# Adsorption-desorption frequency noise and its worst coverage

A resonator in a gas carries a fluctuating load, because molecules land on its surface and leave at random. Its resonance frequency follows the load. The derivation below gives the spectrum of this frequency noise, the coverage at which it is largest when the gas pressure is varied, and the mass resolution that follows. The setting is carbon monoxide on a platinum-coated resonator.

## Premises and conventions

1. The coated surface has $N$ identical adsorption sites, spread evenly over its area. Each site holds at most one molecule of mass $m_a$.
2. Sites are independent. An empty site fills at rate $r_a$, and a filled site empties at rate $r_d$. Molecules neither dissociate nor hop between sites.
3. Gas pressure $P$ and temperature $T$ are steady during a measurement, and the occupations are stationary.
4. The resonator, coating included, has mass $M$, distributed evenly over the same area. It vibrates in one mode with displacement $\varphi(\mathbf r)\,q(t)$, where $\varphi$ does not vary through the thickness.
5. An adsorbed molecule moves with the surface and adds mass, leaving the stiffness unchanged. The total adsorbed mass is small compared with $M$, and the frequency shift is kept to first order in it.
6. The rates and the noise frequencies considered are small compared with the resonance frequency, so the resonance frequency follows the momentary load.

Angle brackets $\langle\cdot\rangle$ denote an average over the area. Spectral densities are one-sided in the noise frequency $f$: the integral of $S(f)$ from $0$ to $\infty$ is the variance. The angular noise frequency is $\omega=2\pi f$.

## Step 1: the memory of one site

Let $n(t)$ be 1 if a site is filled and 0 if it is empty. The probability $g(t)$ that it is filled obeys

$$
\frac{dg}{dt}=r_a(1-g)-r_d\,g=r_a-(r_a+r_d)\,g .
$$

Setting the derivative to zero gives the stationary probability, which is the mean coverage:

$$
p=\frac{r_a}{r_a+r_d}.
$$

Any departure from $p$ decays exponentially with the relaxation time

$$
\tau=\frac{1}{r_a+r_d}.
$$

If the site is known to be filled at time 0, then $g(0)=1$ and

$$
g(t)=p+(1-p)\,e^{-t/\tau}.
$$

The product $n(0)n(t)$ is 1 when the site is filled at both times and 0 otherwise. Its mean is therefore $p\,g(t)$. Subtracting the squared mean $p^2$ gives the autocovariance for $t\ge 0$:

$$
C_n(t)=p\left[p+(1-p)e^{-t/\tau}\right]-p^2=p(1-p)\,e^{-t/\tau}.
$$

## Step 2: the spectrum of one site

With the one-sided convention, the Wiener-Khinchin theorem for a stationary process reads

$$
S_n(f)=4\int_0^\infty C_n(t)\cos(\omega t)\,dt .
$$

The integral of $e^{-t/\tau}\cos\omega t$ is $\tau/(1+\omega^2\tau^2)$, so

$$
S_n(f)=\frac{4p(1-p)\,\tau}{1+\omega^2\tau^2}.
$$

Integrating over $f$ from $0$ to $\infty$ returns $p(1-p)$, the variance of a variable that is 1 with probability $p$ and 0 otherwise. This confirms the factor 4.

## Step 3: from a molecule to a frequency shift

The kinetic energy of the bare resonator is $\tfrac12 M\langle\varphi^2\rangle\dot q^2$, so its modal mass is $M\langle\varphi^2\rangle$. With modal stiffness $K$ the bare angular resonance frequency is

$$
\omega_0=\sqrt{\frac{K}{M\langle\varphi^2\rangle}} .
$$

A molecule at site $i$ moves with velocity $\varphi_i\dot q$, where $\varphi_i=\varphi(\mathbf r_i)$. It adds $m_a\varphi_i^2$ to the modal mass. By Rayleigh's principle the frequency is stationary against small changes of the mode shape, so the change of shape caused by the load enters at second order and drops out here.

For a small addition $\mu$ to a modal mass $m$, the function $\sqrt{K/(m+\mu)}$ changes by the fraction $-\mu/(2m)$. Let $y$ be the deviation of the resonance frequency from its mean, divided by the bare resonance frequency. Then

$$
y(t)=-\frac{m_a}{2M\langle\varphi^2\rangle}\sum_{i=1}^{N}\varphi_i^2\,\left[n_i(t)-p\right].
$$

## Step 4: the sum over sites

Because the sites are independent, covariances between different sites vanish and the spectra add. Each site enters with the square of its weight:

$$
S_y(f)=\left(\frac{m_a}{2M\langle\varphi^2\rangle}\right)^2\left(\sum_{i=1}^{N}\varphi_i^4\right)S_n(f).
$$

For many evenly spread sites the sum is $N\langle\varphi^4\rangle$. The factor 4 in $S_n$ cancels the $1/4$ from the squared one-half, which leaves

$$
\boxed{\,S_y(f)=\kappa\left(\frac{m_a}{M}\right)^2 N\,\frac{p(1-p)\,\tau}{1+\omega^2\tau^2},\qquad \kappa=\frac{\langle\varphi^4\rangle}{\langle\varphi^2\rangle^2}\,}
$$

The shape factor $\kappa$ arises because an even mean coverage does not make the fluctuations even. A molecule near an antinode shifts the frequency more than one near a node, and independent events add by their squares. Since $\langle\varphi^4\rangle-\langle\varphi^2\rangle^2$ is the variance of $\varphi^2$ over the area, $\kappa\ge 1$. Equality holds when the whole surface moves with one amplitude, as in a rigid piston mode.

For a uniform strip fixed at both ends and restored by tension alone, the fundamental mode is $\varphi=\sin(\pi x/L)$. Then $\langle\varphi^2\rangle=1/2$ and $\langle\varphi^4\rangle=3/8$, so $\kappa=3/2$.

## Step 5: the worst coverage at low frequency

For $\omega\tau\ll 1$ the denominator tends to 1 and the spectrum levels off at

$$
S_y(0)=\kappa\left(\frac{m_a}{M}\right)^2N\,p(1-p)\,\tau .
$$

Now vary the pressure at fixed temperature, with $r_d$ fixed. The coverage and the relaxation time cannot be chosen separately. From their definitions, $r_d\tau=r_d/(r_a+r_d)=1-p$, hence

$$
\tau=\frac{1-p}{r_d},\qquad
S_y(0)=\kappa\left(\frac{m_a}{M}\right)^2\frac{N}{r_d}\,p(1-p)^2 .
$$

The derivative of the coverage factor is

$$
\frac{d}{dp}\left[p(1-p)^2\right]=(1-p)(1-3p).
$$

It is positive for $p<1/3$ and negative for $1/3<p<1$. The low-frequency noise therefore has its maximum at

$$
\boxed{\,p^*=\frac13,\qquad S_{\max}=\frac{4}{27}\,\kappa\left(\frac{m_a}{M}\right)^2\frac{N}{r_d}\,}
$$

The variance of $y$ is proportional to $p(1-p)$ and peaks at $p=1/2$. The two maxima differ because a higher pressure shortens $\tau$ and spreads the variance over a wider band. At $p=1/2$ the low-frequency density is $27/32$ of $S_{\max}$.

To find the pressure, take an ideal gas in thermal equilibrium. By the Hertz-Knudsen law its molecules strike unit area at the rate $P/\sqrt{2\pi m_a k_BT}$. Let $n_s$ be the number of sites per area, so that one site receives the flux on an area $1/n_s$, and let $s$ be the probability that a molecule striking an empty site sticks. Then

$$
r_a=\frac{s\,P}{n_s\sqrt{2\pi m_ak_BT}} .
$$

The coverage $p=1/3$ means $r_a=r_d/2$, which gives

$$
P^*=\frac{r_d\,n_s}{2s}\sqrt{2\pi m_ak_BT}.
$$

The variance peak at $p=1/2$ needs $r_a=r_d$, which is twice this pressure.

## Step 6: the worst coverage at any noise frequency

Write $v=1-p$ for the empty fraction and $u=\omega/r_d$ for the scaled noise frequency. Since $\omega\tau=uv$, the spectrum at fixed $r_d$ is proportional to

$$
h(v)=\frac{(1-v)\,v^2}{1+u^2v^2},\qquad
\frac{dh}{dv}=\frac{v\,(2-3v-u^2v^3)}{(1+u^2v^2)^2}.
$$

The bracket in the numerator falls steadily from 2 at $v=0$ to $-1-u^2$ at $v=1$. It has one zero in between, and $h$ is largest there:

$$
u^2v^3+3v=2 .
$$

Substitute $v=(2/u)\sinh\theta$. The left side becomes $(2/u)(4\sinh^3\theta+3\sinh\theta)=(2/u)\sinh3\theta$, so the condition is $\sinh 3\theta=u$. The worst coverage at noise frequency $f$ is thus

$$
p^*(f)=1-\frac{2}{u}\sinh\!\left(\frac{\operatorname{arsinh}u}{3}\right),\qquad u=\frac{2\pi f}{r_d}.
$$

For $u\to0$ the second term tends to $2/3$, and $p^*=1/3$ returns. As $u$ grows, the root $v$ of the cubic falls, so the worst coverage rises. It passes $1/2$ at $u=2$ and tends to 1 for $u\to\infty$.

The peak of the noise moves to higher coverage as the noise frequency rises, from $p=1/3$ for $u\to0$ through $1/2$ at $u=2$ to 0.698 at $u=2\pi$. The curves show $S_y(f)$ against the mean coverage at fixed $r_d$ and fixed $u$, each divided by its own maximum.

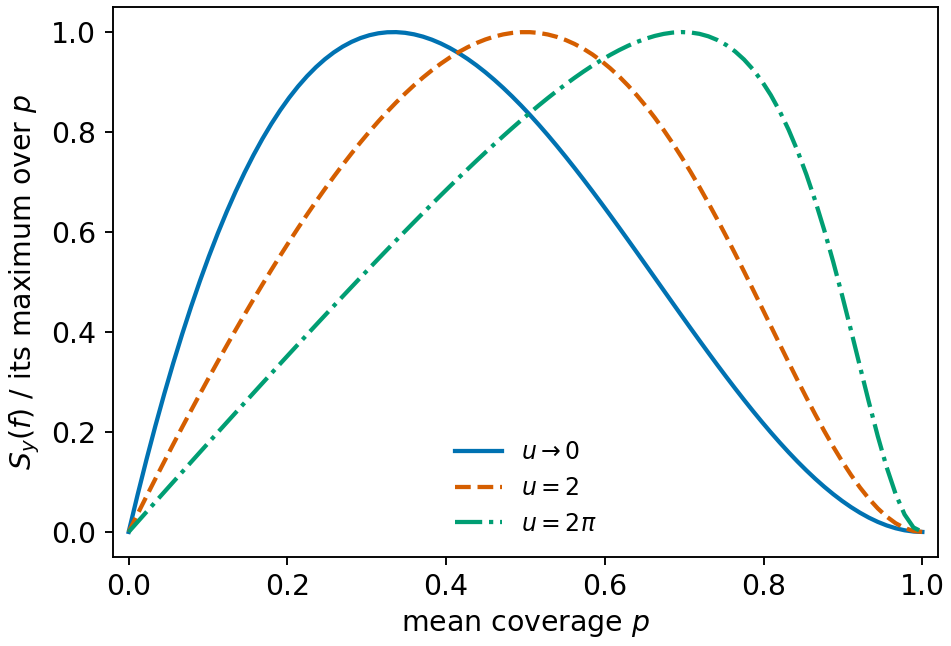

## Step 7: the mass resolution

Average $y$ over a window $t_w$. The autocovariance of $y$ is $C_y(0)e^{-t/\tau}$ with $S_y(0)=4C_y(0)\tau$. The variance of the average is

$$
\sigma^2=\frac{2}{t_w^2}\int_0^{t_w}(t_w-t)\,C_y(0)e^{-t/\tau}dt
=\frac{S_y(0)}{2t_w}\left[1-\frac{\tau}{t_w}\left(1-e^{-t_w/\tau}\right)\right].
$$

The square bracket is less than 1, so $\sigma^2<S_y(0)/(2t_w)\le S_{\max}/(2t_w)$ at every coverage.

An evenly spread added mass $\Delta m$ raises the modal mass by $\Delta m\langle\varphi^2\rangle$ and shifts $y$ by $-\Delta m/(2M)$. A frequency error $\sigma$ therefore corresponds to a mass error $\sigma_m=2M\sigma$. Inserting the bound gives

$$
\sigma_m<2M\sqrt{\frac{S_{\max}}{2t_w}}=m_a\sqrt{\frac{8\,\kappa N}{27\,r_d\,t_w}} .
$$

The resonator mass has cancelled. Within these premises a lighter resonator does not lower this bound on the mass error if $N$, $\kappa$, $r_d$ and $t_w$ stay the same. Both the signal and this noise scale as $1/M$.

## Numerical illustration: carbon monoxide on a platinum-coated strip

Take a model strip under tension, 100 µm long and 10 µm wide, coated with platinum on one face and held at 500 K in carbon monoxide of molecular mass 28.010 amu. The following parameters are assumed, so the results belong to the model:

- strip mass with coating: 2 × 10⁻¹² kg
- site density: 10¹⁵ cm⁻²
- desorption rate: 1 s⁻¹
- sticking probability on an empty site: 0.5

The face has $N$ = 1.00 × 10¹⁰ sites. Full coverage would add a fraction 2.33 × 10⁻⁴ of the strip mass, consistent with the first-order treatment. With $\kappa=3/2$ the formulas give:

| Quantity | Value |
|---|---|
| Pressure of the low-frequency maximum, $P^*$ | 4.49 × 10⁻⁴ Pa |
| Relaxation time there, $\tau=2/(3r_d)$ | 0.667 s |
| Corner frequency there, $1/(2\pi\tau)$ | 0.239 Hz |
| Largest low-frequency density, $S_{\max}$ | 1.20 × 10⁻¹⁸ Hz⁻¹ |
| Its square root | 1.10 × 10⁻⁹ Hz⁻¹ᐟ² |
| Worst coverage at a noise frequency of 1 Hz | 0.698 |
| Bound on the mass error for a window of 100 s | 3.10 × 10⁻²² kg |
| The same bound in molecules | 6670 |

At 1 Hz the worst coverage lies above one half, whereas slow drifts of the reading are strongest at a coverage of one third.